Bulge law of a long rectangular membrane

A thin film spans a long rectangular window in a stiff frame, and a uniform pressure difference p bulges it. The goal is the relation between p and the deflection w₀ of the centre line. Each question marked "Predict" is answered directly below it, so cover the next lines and try it first.

1. Premises and conventions

Let x run across the window, y along it and z normal to the flat film. The window occupies −a < x < a, so a is the half-width. The film has thickness t. The deflection w(x) is positive towards the low-pressure side, and tensile stress is positive. A prime denotes d/dx.

(P1) Long window: far from the two short ends nothing depends on y, and no material point moves along y.
(P2) Rigid frame: the in-plane displacement u(x) and the deflection w(x) vanish at x = ±a.
(P3) Membrane: the film has no bending stiffness, so a cut through it transmits a tangential force and no moment.
(P4) Prestress: the flat film carries a uniform tensile residual stress s₀ > 0 in the x direction. Strains are counted from this flat state.
(P5) Material: the stress changes follow isotropic linear elasticity with Young's modulus E and Poisson's ratio ν. The stress change normal to the film is set to zero.
(P6) Shallow bulge: w₀ is much smaller than a, and the leading order in the slope w′ is kept.

The derivation needs three ingredients: equilibrium, geometry and elasticity. 

2. Equilibrium fixes the shape

Let T be the tension per unit length along y. Let s be the arc length across the bulge and φ the angle between the tangent and the x axis. The unit tangent is e = (cos φ, sin φ), and the unit normal towards the low-pressure side is n = (−sin φ, cos φ). Pressure pushes along n, so the forces on a short piece of film balance when

d(T e)/ds + p n = 0.

Predict: does the tension vary from the centre to the edge?

Since de/ds = (dφ/ds) n, the tangential and normal components of the balance are

dT/ds = 0 and T dφ/ds = −p.  (1)

The tension is therefore uniform: pressure has no tangential component that could change it. By P6, φ equals w′ and ds equals dx to leading order, so the normal balance becomes

T w″ = −p.  (2)

Predict: which curve has a constant second derivative and vanishes at both edges?

Integrating (2) twice gives w = −p x²/(2T) + C₁x + C₂. The conditions w(a) = w(−a) = 0 require C₁ = 0 and C₂ = p a²/(2T). Hence

w(x) = w₀ (1 − x²/a²), with w₀ = p a²/(2T).  (3)

Solved for the pressure, this reads

p = 2 T w₀/a².  (4)

If T stayed at its initial value s₀t, the problem would end here with a linear law. The bulged film is longer than the flat one, however, so T has to be found from the stretch.

3. Geometry fixes the stretch

A line element that had length dx in the flat film has the components (1 + u′) dx and w′ dx after bulging. Its strain is

ε = √[(1 + u′)² + w′²] − 1.

Let the slope w′ be of order δ, and let u′ be of order δ², which the solution below confirms. Then the square root expands to

ε = u′ + ½ w′²,  (5)

with an error of order δ⁴.

Predict: the slope is zero at the centre and largest at the edge. Is the strain then zero at the centre?

It is not. By (1) the tension is uniform, and for a uniform film with a linear material law a uniform tension means a uniform strain. The in-plane displacement u adjusts itself until this holds. A uniform ε equals its own average over the width, so

ε = (1/2a) ∫ (u′ + ½ w′²) dx, from −a to a.

The first part integrates to u(a) − u(−a), which is zero by P2. For the second part, (3) gives w′ = −2w₀x/a², so ½ w′² = 2w₀²x²/a⁴. The integral of x² from −a to a is 2a³/3. Therefore

ε = (1/2a) · (2w₀²/a⁴) · (2a³/3) = 2w₀²/(3a²).  (6)

The displacement that makes the strain uniform follows from u′ = ε − ½ w′². Integrating from the centre, where u = 0 by symmetry, gives

u(x) = (2w₀²/(3a²)) x (1 − x²/a²).

It vanishes at both edges, as P2 demands. It is positive for 0 < x < a, so material points move outward, away from the centre line. Its derivative is of order (w₀/a)², the same order as w′², which confirms the assumption behind (5).

4. Elasticity fixes the tension

Let Δσx and Δσy be the stress changes caused by the bulging. With no stress change along the film normal, Hooke's law reads

εx = (Δσx − ν Δσy)/E,
εy = (Δσy − ν Δσx)/E.

Predict: the film cannot contract along y. Does this make it stiffer or softer across the window than a free strip of the same material?

By P1, εy = 0, so Δσy = ν Δσx. Inserting this in the first line gives εx = (1 − ν²) Δσx/E, or

Δσx = M ε, with M = E/(1 − ν²).  (7)

For nonzero ν the modulus M exceeds E: the blocked contraction makes the film stiffer. The tension is the total transverse stress times the thickness,

T = t (s₀ + M ε).  (8)

The residual stress along y does not appear. The bulge has no curvature along y, so that stress has no component normal to the film.

5. The bulge law

Predict: what powers of w₀ will appear when the three ingredients are combined?

The strain (6) is quadratic in w₀, and (4) supplies one more factor w₀. Inserting (6) in (8), and (8) in (4), gives

p = (2 t w₀/a²) [s₀ + 2E w₀²/(3(1 − ν²)a²)].

Multiplying out yields the result:

p = 2 s₀ t w₀/a² + 4 E t w₀³/(3(1 − ν²) a⁴).  (9)

The linear term is the resistance of the residual tension. The cubic term is the resistance of the tension that the bulge itself creates.

The two terms are equal at the deflection

w× = a √[3 s₀(1 − ν²)/(2E)].  (10)

Below w× the residual stress carries the larger part of the pressure, and above it the stretching does. The thickness cancels from w×, because both terms of (9) are proportional to t.

Dividing (9) by w₀ gives

p/w₀ = 2 s₀t/a² + (4M t/(3a⁴)) w₀².

A plot of p/w₀ against w₀² is thus a straight line. For known a and t, its intercept gives s₀ and its slope gives M. The line cannot separate E from ν, since the law contains them through M alone.

6. A check by energy

Predict: if the elastic energy of the film is written as a function of w₀, what must its derivative equal in equilibrium?

It must equal the work of the pressure per unit change of w₀. Per unit length along y, the film has volume 2at. Raising the strain from zero to ε against the stress s₀ + Mε stores the energy

U = 2at (s₀ε + ½ M ε²).

The stress along y does no work, because εy = 0. The area under the bulge is the integral of (3), which is 4aw₀/3. A small change dw₀ therefore requires

p (4a/3) dw₀ = 2at (s₀ + Mε) (dε/dw₀) dw₀.

With dε/dw₀ = 4w₀/(3a²) from (6), this becomes p = (2tw₀/a²)(s₀ + Mε), which is (9) again. The force balance and the energy balance agree on both coefficients.

7. What the shallow-bulge premise leaves out

Equations (1) hold for any slope. They say that dφ/ds is constant, so the cross-section is a circular arc, and (3) is its shallow form. Keep the material law (8), but use the full arc, with q = w₀/a < 1.

The radius R follows from a² + (R − w₀)² = R², which gives R = (a² + w₀²)/(2w₀). The half-angle θ of the arc satisfies sin θ = a/R and 1 − cos θ = w₀/R. Since tan(θ/2) = (1 − cos θ)/sin θ, it follows that θ = 2 arctan q. The arc has length 2Rθ and the flat film had length 2a, so

ε = Rθ/a − 1 = (1 + q²)(arctan q)/q − 1.

With p = T/R from (1), the pressure on the full arc is

p_arc = (2t/a) [s₀ q/(1 + q²) + M (arctan q − q/(1 + q²))].  (11)

Predict: will the expansion of (11) in q reproduce (9) through third order?

Using q/(1 + q²) = q − q³ + … and arctan q = q − q³/3 + …, one finds

p_arc = (2t/a) [s₀ q + (2M/3 − s₀) q³ + …].

The terms of (9) appear, together with an additional −s₀q³. Relative to the linear term this addition is −q². Relative to the cubic term of (9) it is −3s₀/(2M). The law (9) thus requires q² to be small, as P6 states. Its cubic coefficient taken by itself also requires s₀ to be small compared with M.

8. Numerical illustration: a polyimide membrane on a silicon frame

Take a model polyimide membrane on a silicon frame that is treated as rigid. The film has the assumed parameters E = 3 GPa, ν = 0.35 and s₀ = 30 MPa. The given dimensions are t = 2 µm and a = 1 mm, and the given pressure is p = 10 kPa. The results belong to this model film.

Write (9) as p = A w₀ + B w₀³. The coefficients are

A = 2s₀t/a² = 120 Pa/µm,
B = 4Et/(3(1 − ν²)a⁴) = 0.00912 Pa/µm³.

Predict: the linear term alone would give w₀ = p/A = 83.3 µm. Is the true solution of (9) larger or smaller?

It is smaller, because the cubic term carries part of the load. Since A and B are positive, the right side of (9) rises steadily with w₀, and there is one real solution. To find it, set w₀ = 2c sinh η with c = √[A/(3B)]. Then A = 3Bc², and the identity 4 sinh³η + 3 sinh η = sinh 3η turns (9) into 2Bc³ sinh 3η = p. Hence

w₀ = 2c sinh[⅓ arsinh(p/(2Bc³))] = 63.7 µm.

The residual stress carries 7.64 kPa of the pressure and the stretching carries 2.36 kPa. This order agrees with (10), which puts the point of equal shares at w× = 115 µm, above the deflection found.

The division of the pressure between the two terms of (9) is plotted against w₀, with E = 3 GPa, ν = 0.35, s₀ = 30 MPa, t = 2 µm and a = 1 mm held fixed. The linear and cubic terms cross at w× = 115 µm. The full law reaches the given pressure of 10 kPa to the left of this crossing, where the linear term is still the larger one.

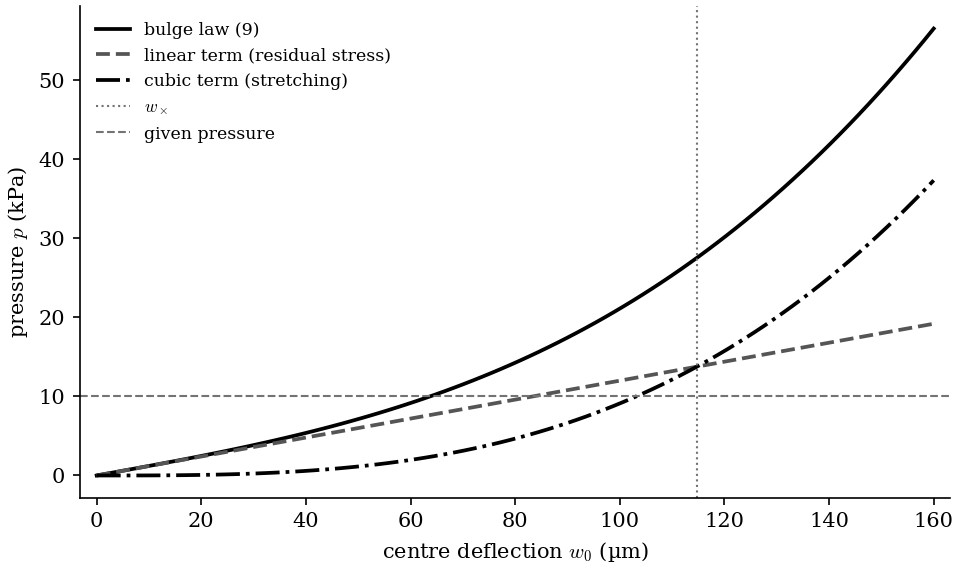

The strain is ε = 2w₀²/(3a²) = 0.270 %. It raises the transverse stress from 30 MPa to 39.2 MPa.

The premise of a shallow bulge can now be tested. The ratio w₀/a is 0.0637, and the squared slope at the edge, 4w₀²/a², is 0.0162. At the same deflection the full arc (11) requires 9.958 kPa, which is lower than the given pressure by 0.42 %. For this model membrane, the centre deflection under 10 kPa is therefore 63.7 µm according to the bulge law.